# Chebyshev expansion of the propagator and its cost

## Premises and statement

Let $H$ be a time-independent Hermitian operator on a space of finite dimension $M$, with all its eigenvalues in an interval $[E_-,E_+]$ of nonzero length. For a time $t>0$ define

$$
E_c=\frac{E_++E_-}{2},\qquad \Delta E=E_+-E_-,\qquad H_s=\frac{H-E_c}{\Delta E/2},\qquad R=\frac{\Delta E\,t}{2\hbar}. \tag{1}
$$

For the narrowest admissible interval, $E_c$ and $\Delta E$ are the centre and the width of the spectrum; a wider interval is admissible too. In either case $\|H_s\|\le 1$ in the operator norm, and $e^{-iHt/\hbar}=e^{-iE_ct/\hbar}e^{-iRH_s}$.

The Chebyshev polynomials are defined by

$$
T_0(x)=1,\qquad T_1(x)=x,\qquad T_{n+1}(x)=2xT_n(x)-T_{n-1}(x), \tag{2}
$$

and the Bessel functions of integer order $n\ge0$ by

$$
J_n(r)=\sum_{k=0}^{\infty}\frac{(-1)^k}{k!\,(n+k)!}\left(\frac r2\right)^{n+2k}. \tag{3}
$$

The first result to be derived is the expansion

$$
e^{-iHt/\hbar}=e^{-iE_ct/\hbar}\sum_{n=0}^{\infty}(2-\delta_{n0})(-i)^nJ_n(R)\,T_n(H_s). \tag{4}
$$

Let $\mathcal E_N$ be the operator norm of the error made by stopping the sum at $n=N$. For a normalised initial state $\psi_0$, the vectors $v_n=T_n(H_s)\psi_0$ follow from $v_0=\psi_0$, $v_1=H_sv_0$ and $v_{n+1}=2H_sv_n-v_{n-1}$. The truncated sum therefore takes $N$ products of $H_s$ with a vector. We count this number as the cost and take the arithmetic to be free of rounding.

The second result concerns that cost. Choose a tolerance $0<\varepsilon\le 1/e$ and put $L=\ln(1/\varepsilon)\ge1$. Then $\mathcal E_N\le\varepsilon$ for every $N\ge N_*$, where

$$
N_*=\left\lfloor R\cosh\left[(3L/R)^{1/3}\right]\right\rfloor+1 \tag{5}
$$

and $\lfloor\cdot\rfloor$ is the integer part. Expanding the hyperbolic cosine at fixed $\varepsilon$ and large $R$ gives

$$
N_*=R+\tfrac12(3L)^{2/3}R^{1/3}+O(1). \tag{6}
$$

Both derivations express their estimates for $n>R$ through

$$
\cosh\eta_n=\frac nR,\quad \eta_n>0,\qquad g(\eta)=\eta\cosh\eta-\sinh\eta\ \ge\ \frac{\eta^3}{3}. \tag{7}
$$

The inequality holds for $\eta\ge0$ because $g(0)=0$ and $g'(\eta)=\eta\sinh\eta\ge\eta^2$.

## First derivation: Fourier series and a shifted contour

### Reduction to a scalar function

By the spectral theorem, $H_s$ has an orthonormal basis of eigenvectors with eigenvalues $x_j\in[-1,1]$. A function $F(H_s)$ is diagonal in this basis, and its norm is $\max_j|F(x_j)|$. An expansion of $e^{-iRx}$ that converges uniformly on $[-1,1]$ thus gives an expansion of the operator with the same error bound.

Put $x=\cos\theta$. The identity $\cos(n+1)\theta+\cos(n-1)\theta=2\cos\theta\cos n\theta$ is the recurrence (2), with the same starting values. Hence

$$
T_n(\cos\theta)=\cos n\theta,\qquad \|T_n(H_s)\|\le1 .
$$

A Chebyshev series in $x$ is therefore a cosine series in $\theta$.

### The coefficients

The function $f(\theta)=e^{-iR\cos\theta}$ is even, periodic and smooth, so its Fourier series converges uniformly:

$$
f(\theta)=\sum_{n=0}^\infty(2-\delta_{n0})f_n\cos n\theta,\qquad f_n=\frac1{2\pi}\int_{-\pi}^{\pi}e^{-iR\cos\theta}e^{in\theta}\,d\theta. \tag{8}
$$

The factor $2-\delta_{n0}$ arises from joining the equal coefficients of $e^{in\theta}$ and $e^{-in\theta}$ for $n\ge1$.

To evaluate $f_n$, expand the exponential in its uniformly convergent power series,

$$
e^{-iR\cos\theta}=\sum_{m=0}^\infty\frac{(-iR/2)^m}{m!}\left(e^{i\theta}+e^{-i\theta}\right)^m .
$$

The integral selects the term $e^{-in\theta}$. This term occurs when $m=n+2k$ with $k=0,1,2,\dots$, and it carries the binomial coefficient $m!/[k!\,(n+k)!]$. Since $(-i)^{2k}=(-1)^k$,

$$
f_n=\sum_{k=0}^\infty\frac{(-iR/2)^{n+2k}}{k!\,(n+k)!}=(-i)^nJ_n(R).
$$

Inserting this in (8), replacing $\cos n\theta$ by $T_n(H_s)$ and restoring the phase $e^{-iE_ct/\hbar}$ proves (4).

### Decay of the coefficients

The integrand in (8) is an entire function of $\theta$ with period $2\pi$. By Cauchy's theorem the path can be moved to $\theta+i\eta$ for any $\eta>0$, because the two vertical sides of the rectangle cancel. On the new path

$$
\cos(\theta+i\eta)=\cos\theta\cosh\eta-i\sin\theta\sinh\eta ,
$$

so the integrand has modulus $e^{-n\eta}e^{-z\sin\theta}$ with $z=R\sinh\eta$. With $\varphi=\theta+\pi/2$, periodicity and symmetry give

$$
|J_n(R)|\le \frac{e^{-n\eta}}{\pi}\int_0^\pi e^{z\cos\varphi}\,d\varphi .
$$

On $[0,\pi]$ we have $1-\cos\varphi=2\sin^2(\varphi/2)\ge2\varphi^2/\pi^2$. Using this inequality and extending the resulting Gaussian integral to infinity,

$$
|J_n(R)|\le\sqrt{\frac{\pi}{8R\sinh\eta}}\;e^{R\sinh\eta-n\eta}\qquad(\eta>0). \tag{9}
$$

At fixed $R$ this holds for arbitrarily large $\eta$, so the coefficients fall faster than any exponential in $n$. For $n\le R$ the exponent in (9) is positive for every $\eta>0$. For $n>R$ it has a negative minimum at $\eta=\eta_n$, where it equals $-Rg(\eta_n)$. The exponential suppression in the bound thus sets in at $n=R$.

### The number of products

Because $\|T_n(H_s)\|\le1$, the error is at most $2\sum_{n>N}|J_n(R)|$. With one value of $\eta$ for all terms, (9) turns this sum into a geometric series:

$$
\mathcal E_N\le\sqrt{\frac{\pi}{2R\sinh\eta}}\;\frac{e^{R\sinh\eta-N\eta}}{e^{\eta}-1}.
$$

For $N>R$ choose $\eta=\eta_N$, and use $\sinh\eta\ge\eta$, $e^\eta-1\ge\eta$ and (7). The result is

$$
\mathcal E_N\le\sqrt{\frac{\pi}{2R\eta_N^3}}\;e^{-R\eta_N^3/3}. \tag{10}
$$

The right side is a decreasing function of the single combination $R\eta_N^3$. If $N\ge N_*$, then $\cosh\eta_N>\cosh[(3L/R)^{1/3}]$, which means $R\eta_N^3>3L$. Hence $\mathcal E_N\le\sqrt{\pi/(6L)}\,e^{-L}<\varepsilon$, since $L\ge1$. This proves the cost (5) and with it (6).

## Second derivation: equations of motion and a residual

This route solves the Schrödinger equation directly. With the scaled time $r$ running from $0$ to $R$, the state $\chi(r)=e^{-irH_s}\psi_0$ obeys

$$
i\chi'=H_s\chi,\qquad\chi(0)=\psi_0 .
$$

Throughout this derivation $T_n$ stands for $T_n(H_s)$.

### The recurrence does not amplify

Define polynomials $A_n$ and $W_n$ in $H_s$ by $A_0=1$, $W_0=0$ and

$$
A_{n+1}=H_sA_n-(1-H_s^2)W_n,\qquad W_{n+1}=A_n+H_sW_n .
$$

The $2\times2$ matrix of this step has commuting entries, trace $2H_s$ and determinant $1$. By the Cayley–Hamilton theorem $A_n$ obeys the recurrence (2), and since $A_1=H_s$ we have $A_n=T_n$. Squaring the two step equations shows that $A_n^2+(1-H_s^2)W_n^2$ is unchanged by a step, because the cross terms cancel. It therefore keeps its initial value $1$. All these operators are Hermitian, so for any vector $\psi$

$$
\|T_n\psi\|^2=\|\psi\|^2-\left(\|W_n\psi\|^2-\|H_sW_n\psi\|^2\right)\le\|\psi\|^2 ,
$$

where the last step uses $\|H_s\|\le1$.

### Equations for the amplitudes

Take the trial state

$$
\chi_N(r)=\sum_{n=0}^Nc_n(r)\,T_n\psi_0 .
$$

By (2), $H_sT_0=T_1$ and $H_sT_n=\tfrac12(T_{n+1}+T_{n-1})$ for $n\ge1$. The Hamiltonian thus acts on the index $n$ as a hopping between neighbours. We choose the amplitudes to solve the equations of the untruncated chain,

$$
ic_0'=\tfrac12c_1,\qquad ic_1'=c_0+\tfrac12c_2,\qquad ic_n'=\tfrac12(c_{n-1}+c_{n+1})\quad(n\ge2), \tag{11}
$$

with $c_n(0)=\delta_{n0}$. This choice does not require the vectors $T_n\psi_0$ to be linearly independent.

Write $c_n=(2-\delta_{n0})(-i)^na_n$ and extend the index to negative values by $a_{-n}=(-1)^na_n$. The three equations (11) then become one:

$$
a_n'=\tfrac12(a_{n-1}-a_{n+1}),\qquad a_n(0)=\delta_{n0}.
$$

Let $S$ be the shift on bounded sequences, $(Sa)_n=a_{n-1}$. The equation reads $a'=\tfrac12(S-S^{-1})a$. Since $S$ commutes with its inverse, the solution is

$$
a(r)=e^{rS/2}\,e^{-rS^{-1}/2}\,a(0).
$$

A term with $j$ shifts to the right and $k$ to the left has the weight $(r/2)^j(-r/2)^k/(j!\,k!)$ and arrives at $n=j-k$. For $n\ge0$, the sum over $k$ with $j=n+k$ is the series (3), so $a_n(r)=J_n(r)$. Exchanging $j$ and $k$ confirms $a_{-n}=(-1)^na_n$. The amplitudes $c_n(R)$ are thus the coefficients in (4). It remains to show that $\chi_N$ converges to $\chi$, and how fast.

### The error as an accumulated residual

Insert $\chi_N$, with $N\ge1$, in the Schrödinger equation. By (11) all terms cancel except two at the cut:

$$
\rho_N\equiv i\chi_N'-H_s\chi_N=\tfrac12\left(c_{N+1}T_N-c_NT_{N+1}\right)\psi_0 .
$$

The derivative of $e^{irH_s}\chi_N$ is $-ie^{irH_s}\rho_N$, and $\chi_N(0)=\psi_0$. Integration gives

$$
\chi_N(R)-\chi(R)=-i\int_0^Re^{-i(R-r)H_s}\rho_N(r)\,dr .
$$

The exponential is unitary and $\|T_n\psi_0\|\le1$ for every normalised $\psi_0$, so

$$
\mathcal E_N\le\int_0^R\left(|J_N(r)|+|J_{N+1}(r)|\right)dr. \tag{12}
$$

The error is controlled by the amplitude that reaches the cut during the propagation.

### A comparison function for the amplitude

Let $D=r\,d/dr$, and for $n\ge1$ and $0<r<n$ put $p=\sqrt{n^2-r^2}$. Applying $D^2$ to (3) term by term, with $(n+2k)^2-n^2=4k(n+k)$, gives Bessel's equation in the form

$$
D^2J_n=p^2J_n .
$$

Both $J_n$ and $DJ_n$ are positive for small $r$. As long as $J_n$ is positive, the equation makes $DJ_n$ increase, so both stay positive up to $r=n$.

Compare $J_n$ with the positive function

$$
B_n(r)=\frac{1}{\sqrt{2\pi p}}\exp\left[p-n\,\operatorname{arcosh}(n/r)\right].
$$

From $Dp=-r^2/p$ and $D\operatorname{arcosh}(n/r)=-n/p$ we find

$$
DB_n=\left(p+\frac{r^2}{2p^2}\right)B_n,\qquad D^2B_n=(p^2+q)B_n,\qquad q=\frac{r^2}{p^2}+\frac{5r^4}{4p^4}>0. \tag{13}
$$

The Wronskian $B_nDJ_n-J_nDB_n$ vanishes as $r\to0$, and applying $D$ to it gives $-qB_nJ_n<0$. It is therefore negative, and the ratio $J_n/B_n$ decreases with $r$. At small $r$ the two functions behave as

$$
J_n\sim\frac{(r/2)^n}{n!},\qquad B_n\sim\frac{1}{\sqrt{2\pi n}}\left(\frac{er}{2n}\right)^n .
$$

The ratio starts at $\sqrt{2\pi n}\,(n/e)^n/n!$, which is below $1$ by Stirling's inequality. Hence $0<J_n(r)<B_n(r)$ for $0<r<n$. At $r=R<n$ this reads

$$
0<J_n(R)<\frac{e^{-Rg(\eta_n)}}{\sqrt{2\pi R\sinh\eta_n}}. \tag{14}
$$

Here $Rg(\eta_n)=n(\eta_n-\tanh\eta_n)$. The decay rate per term, $\eta_n-\tanh\eta_n$, grows without limit as $n\to\infty$, so the decay is faster than exponential.

### The number of products

For $r\le R<n$, the first equation in (13) gives $B_n'\ge(p/r)B_n\ge B_n\sinh\eta_n$, because $p/r$ decreases with $r$ and equals $\sinh\eta_n$ at $r=R$. Since $B_n$ vanishes at $r=0$,

$$
\int_0^RJ_n\,dr\le\frac{B_n(R)}{\sinh\eta_n}=\frac{e^{-Rg(\eta_n)}}{\sqrt{2\pi R\sinh^3\eta_n}} .
$$

The right side decreases with $n$, so for $N>R$ its value at $n=N$ bounds both terms of (12). With (7) and $\sinh\eta\ge\eta$,

$$
\mathcal E_N\le\sqrt{\frac{2}{\pi R\eta_N^3}}\;e^{-R\eta_N^3/3}. \tag{15}
$$

This tends to zero as $N\to\infty$, which proves (4). For $N\ge N_*$ we have $R\eta_N^3>3L$, and so $\mathcal E_N\le\sqrt{2/(3\pi L)}\,e^{-L}<\varepsilon$. This proves (5) and (6) a second time. The bounds (10) and (15) have the same exponent, and their prefactors differ by the factor $\pi/2$.

## A lower bound on the degree

The two derivations show that $N_*$ products suffice. For a converse, let $P$ be any polynomial of degree $N$ with $|P(x)-e^{-iRx}|\le\varepsilon$ on the whole of $[-1,1]$, and let $R\ge1$.

The trigonometric polynomial $Q(\theta)=P(\cos\theta)$ satisfies $1-\varepsilon\le|Q|\le1+\varepsilon$, and its continuous phase differs from $-R\cos\theta$ by at most $\arcsin\varepsilon$. Bernstein's inequality for trigonometric polynomials of degree $N$ states that $\max|Q'|\le N\max|Q|$. The phase of $Q$ therefore changes at a rate of at most $N(1+\varepsilon)/(1-\varepsilon)$.

Between $\theta=\pi/2-\beta$ and $\theta=\pi/2+\beta$, an interval of length $2\beta$, the phase has to advance by at least $2R\sin\beta-2\arcsin\varepsilon$. Choosing $\beta=R^{-1/3}$ and using $\sin\beta\ge\beta-\beta^3/6$ gives

$$
N\ge N_{\rm low}=\frac{1-\varepsilon}{1+\varepsilon}\left[R-\left(\tfrac16+\arcsin\varepsilon\right)R^{1/3}\right]. \tag{16}
$$

At large $R$ the ratio $N_{\rm low}/N_*$ tends to $(1-\varepsilon)/(1+\varepsilon)$. No polynomial that meets the tolerance on the whole interval can lower the leading cost $R$ by more than this factor.

## Cost for an Anderson model of an alloy wire

Model a disordered metal line, such as a Cu alloy wire, by $M$ sites of a simple cubic lattice with one orbital on each:

$$
H=\sum_iu_i|i\rangle\langle i|-\gamma\sum_{\langle ij\rangle}\left(|i\rangle\langle j|+|j\rangle\langle i|\right).
$$

The second sum runs over nearest-neighbour bonds. The energy $u_i$ is $0$ on host sites and $u$ on randomly placed solute sites. We assume $\gamma$ = 1 eV and $u$ = 2 eV, so the numbers below belong to the model and are not properties of copper.

Each site has at most six neighbours. For a normalised state, the inequality $2|\psi_i||\psi_j|\le|\psi_i|^2+|\psi_j|^2$ bounds the modulus of the mean hopping energy by $6\gamma$. The mean site energy lies between $0$ and $u$. Thus $E_-=-6\gamma$ and $E_+=u+6\gamma$ enclose the spectrum for every arrangement of the solute, which gives $E_c=u/2$ = 1 eV and $\Delta E=12\gamma+u$ = 14 eV.

For the tolerance $\varepsilon$ = 1 × 10⁻⁸, equations (1), (16) and (5) give:

| $t$ (fs) | $R$ | $N_{\rm low}$ | $N_*$ | $N_*/R$ |
|---|---|---|---|---|
| 1 | 10.6 | 10.3 | 31 | 2.91 |
| 10 | 106.3 | 105.6 | 143 | 1.34 |
| 100 | 1063.5 | 1061.8 | 1139 | 1.07 |
| 1000 | 10634.9 | 10631.2 | 10795 | 1.02 |

At $t$ = 10 fs and $N=N_*$, the bound (10) is 1.3 × 10⁻⁹ and the bound (15) is 8.0 × 10⁻¹⁰. Direct summation of the truncated series at the centre of the interval, $x=0$, gives an error of 9.5 × 10⁻¹¹, below both.

The number of products $N$ is varied in the figure at fixed $t$ = 10 fs, starting just above $R$ = 106.3. The bounds (10) and (15) fall faster than exponentially, a factor $\pi/2$ apart, and cross the tolerance $\varepsilon$ = 1 × 10⁻⁸ a few products before $N_*$ = 143. The error of the truncated series at $x=0$ stays below both, and it falls in steps because the polynomials of odd degree vanish there.

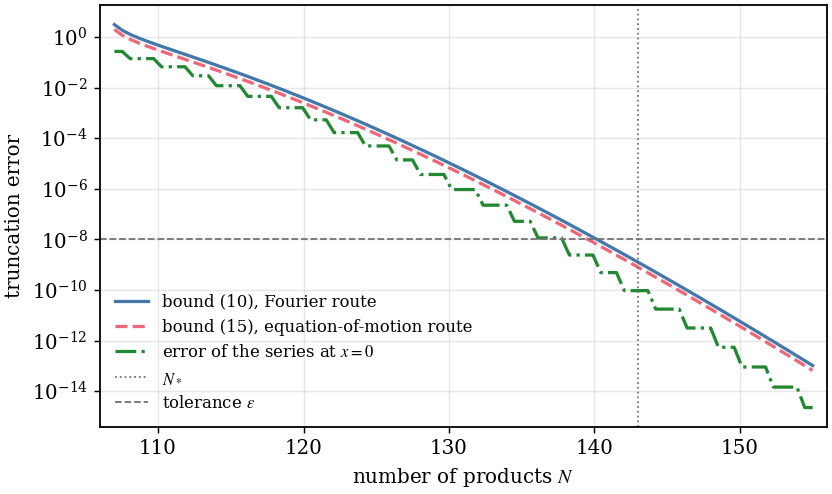

The excess of $N_*$ over $R$ is paid once for each expansion. Covering 1000 fs in steps of 1 fs, with the tolerance $\varepsilon$ allowed for each step, takes 31000 products by (5). That is 2.9 times the cost of a single expansion.

Each row of $H_s$ has at most seven nonzero entries, so one product takes at most $7M$ multiplications. Since $N_*$ does not depend on $M$, the work at long times grows as $M\,\Delta E\,t/\hbar$. The storage is three vectors for the recurrence and one for the accumulated sum.

## What each route assumes

**Shared premises.** Both routes take $H$ to be Hermitian and independent of time, with its spectrum inside $[E_-,E_+]$. Neither uses the arrangement of the disorder or any property of $\psi_0$ beyond its norm. The form $N_*=R+O(R^{1/3})$ refers to a fixed tolerance, which enters the coefficient of $R^{1/3}$ as $[\ln(1/\varepsilon)]^{2/3}$.

The enclosure of the spectrum enters both routes through $\|T_n(H_s)\|\le1$. For an eigenvalue $x=\cosh\xi>1$, the recurrence (2) gives $T_n(x)=\cosh n\xi$. The series (4) still converges, as (9) with $\eta>\xi$ shows, but the proofs of (10) and (15) no longer apply. For example, $x$ = 1.01 and $n$ = 143 give $T_n(x)$ = 3.0 × 10⁸ in place of a number of modulus at most $1$.

**The Fourier route** assumes an orthonormal eigenbasis, which turns the operator problem into uniform approximation of a scalar function. It then uses the convergence of the Fourier series of a smooth periodic function and Cauchy's theorem. Time is a parameter, and no equation of motion is used. The same contour shift bounds the coefficients of any function $F(H_s)$ by a constant times $e^{-n\eta}$, provided $F(\cos\theta)$ is analytic in the closed strip $|\operatorname{Im}\theta|\le\eta$. The faster decay for the propagator follows because the exponential is entire. The threshold $n=R$ comes from the competition between its growth off the real axis, $e^{R\sinh\eta}$, and the factor $e^{-n\eta}$.

**The equation-of-motion route** uses no eigenvectors and no contour integral. It needs Hermiticity in two places: in the invariant that bounds $T_n$, and in the unitarity that keeps the residual from being amplified. It needs a time-independent $H$ so that the vectors $T_n\psi_0$ are constant and the amplitudes obey the closed system (11). Its estimate rests on Bessel's differential equation, a Wronskian comparison and Stirling's inequality. It is tied to the exponential function, since the Schrödinger equation is what fixes the amplitudes. The threshold $n=R$ appears as the turning point $p=0$: the amplitude at index $n\ge1$ obeys $|c_n(r)|=2J_n(r)<2B_n(r)$ at scaled times $0<r<n$, so a propagation to $r=R$ leaves the indices beyond $R$ suppressed as in (14).